# Copper's irreducible zone: limits and scaling

## Symmetry and weights

Treat fcc copper as a nonmagnetic crystal with independent electrons. Let $P=\{R|\mathbf t\}$ map $\mathbf r$ to $R\mathbf r+\mathbf t$, and let a lattice translation $T_{\mathbf l}$ multiply a Bloch state by $e^{-i\mathbf k\cdot\mathbf l}$. If $P$ commutes with $H$, then

$$T_{\mathbf l}P\psi_{n\mathbf k}=PT_{R^{-1}\mathbf l}\psi_{n\mathbf k}=e^{-i(R\mathbf k)\cdot\mathbf l}P\psi_{n\mathbf k}.$$

So $P\psi_{n\mathbf k}$ has wavevector $R\mathbf k$ and unchanged energy. Applying $P^{-1}$ as well gives $E_n(R\mathbf k)=E_n(\mathbf k)$ for energy-ordered bands, whatever $\mathbf t$ is. Time reversal conjugates the phase, so $E_n(-\mathbf k)=E_n(\mathbf k)$.

The Laue group $G$ is the point group with inversion added if absent. For fcc copper $|G|=48$. Let $G_{\mathbf k}$ contain the operations that return $\mathbf k$ up to a reciprocal-lattice vector. The star of $\mathbf k$ then has $|G|/|G_{\mathbf k}|$ points. A general point has 48 images, so the wedge volume is $V_w=V_{BZ}/48$.

## Dimensional analysis

With cubic edge $a$, $V_{BZ}=32\pi^3/a^3$ and $V_w=2\pi^3/(3a^3)$. A mesh spacing $q=|\mathbf b_i|/N$ gives one dimensionless group, $qa=2\sqrt3\,\pi/N$.

A uniform stretch $a\to a(1+e)$ scales $V_w$ by $(1+e)^{-3}$. This is $1-3e$ to first order for small $e$ and $e^{-3}(1-3/e)$ for large $e$; the crossover is $e=1$. Copper's compiled expansion coefficient is 16.5 ppm/K (Kaye and Laby Online, 293 K). Held constant over a 100 K rise, it shrinks the wedge by 0.493 %. The weights stay fixed.

## The 4×4×4 mesh

Take the Γ-centred mesh $\mathbf k=\sum_i n_i\mathbf b_i/N$, $n_i=0,\dots,N-1$, with $N=4$.

| $\mathbf k$ in $2\pi/a$ | $\lvert G_{\mathbf k}\rvert$ | Weight |
|---|---:|---:|
| $(0,0,0)$, Γ | 48 | 1 |
| $(1/4,1/4,1/4)$ | 6 | 8 |
| $(1/2,1/2,1/2)$, L | 12 | 4 |
| $(1/2,0,0)$ | 8 | 6 |
| $(1,0,0)$, X | 16 | 3 |
| $(1/2,1/2,0)$ | 4 | 12 |
| $(3/4,1/4,1/4)$ | 2 | 24 |
| $(1,1/2,0)$, W | 8 | 6 |

The weights sum to 64; divide by this sum for zone averages.

## Small and large $N$

In the basis $\mathbf b_i$, $R$ is an integer matrix $M$. It fixes a mesh point when $(M-1)\mathbf n\equiv0$ modulo $N$. If $M-1$ has Smith normal form $(d_1,d_2,d_3)$, there are $\prod_i\gcd(d_i,N)$ solutions, with $\gcd(0,N)=N$. For $N$ divisible by 4:

| Operations | Number | $(d_1,d_2,d_3)$ | Fixed points each |
|---|---:|---|---:|
| Identity | 1 | $(0,0,0)$ | $N^3$ |
| Mirrors | 9 | $(1,0,0)$ | $N^2$ |
| 3- and 4-fold rotations | 14 | $(1,1,0)$ | $N$ |
| 2-fold rotations | 9 | $(1,2,0)$ | $2N$ |
| Inversion | 1 | $(2,2,2)$ | 8 |
| 4-fold rotoinversions | 6 | $(1,1,4)$ | 4 |
| 3-fold rotoinversions | 8 | $(1,1,2)$ | 2 |

Burnside's lemma averages these counts over $G$:

$$N_{irr}=\frac{N^3+9N^2+32N+48}{48}.$$

The saving $S=N^3/N_{irr}$ is therefore $48(1-9/N+\dots)$ for large $N$. At the small end, $N=1$ contains Γ alone and $S=1$. The mirror term equals the bulk term at $N=9$, and $S$ reaches half its limit at $N=12$. For $N=4$, $N_{irr}=$ 8 and $S=$ 8.

The saving $S$ is plotted against $N$ for Γ-centred meshes with the full cubic symmetry; the points are meshes with $N$ divisible by 4, and the curve continues the formula between them. It climbs through half its limit at $N=$ 12 and then flattens towards 48, still short of it at $N=$ 128, where $S=$ 44.8.

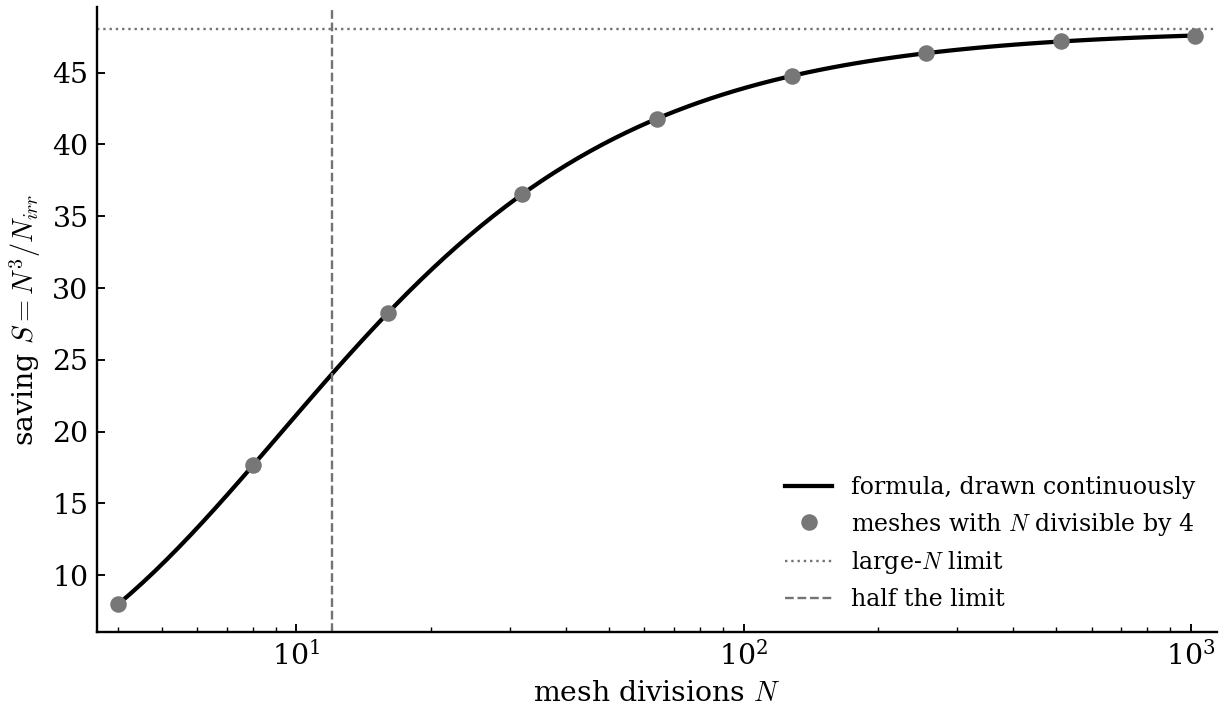

## Broken cubic symmetry

A tetragonal distortion along $z$ leaves 16 operations, so $V_w=V_{BZ}/16$, and X splits into stars of 1 and 2 points. Consider a model s band with in-plane hopping amplitude $t$ and interlayer amplitude $t(1-\delta)$, $0\le\delta\le1$:

$$E=-4t[c_xc_y+(1-\delta)c_z(c_x+c_y)].$$

Here $c_x=\cos(k_xa/2)$, $c_y=\cos(k_ya/2)$ and $c_z=\cos(k_zc/2)$, with $c$ the edge along $z$.

- **Small $\delta$:** the correction to the cubic band is $4t\delta c_z(c_x+c_y)$. It gives $E(X_z)-E(X_x)=-8t\delta$. The splitting's magnitude equals $k_BT$ at $\delta^*=k_BT/(8t)$. For an assumed $t=$ 0.5 eV at 300 K, $\delta^*=$ 0.646 %.
- **$\delta$ near 1:** the layers decouple, with correction $-4t(1-\delta)c_z(c_x+c_y)$. The largest interlayer and in-plane terms, $8t(1-\delta)$ and $4t$, match at $\delta=1/2$.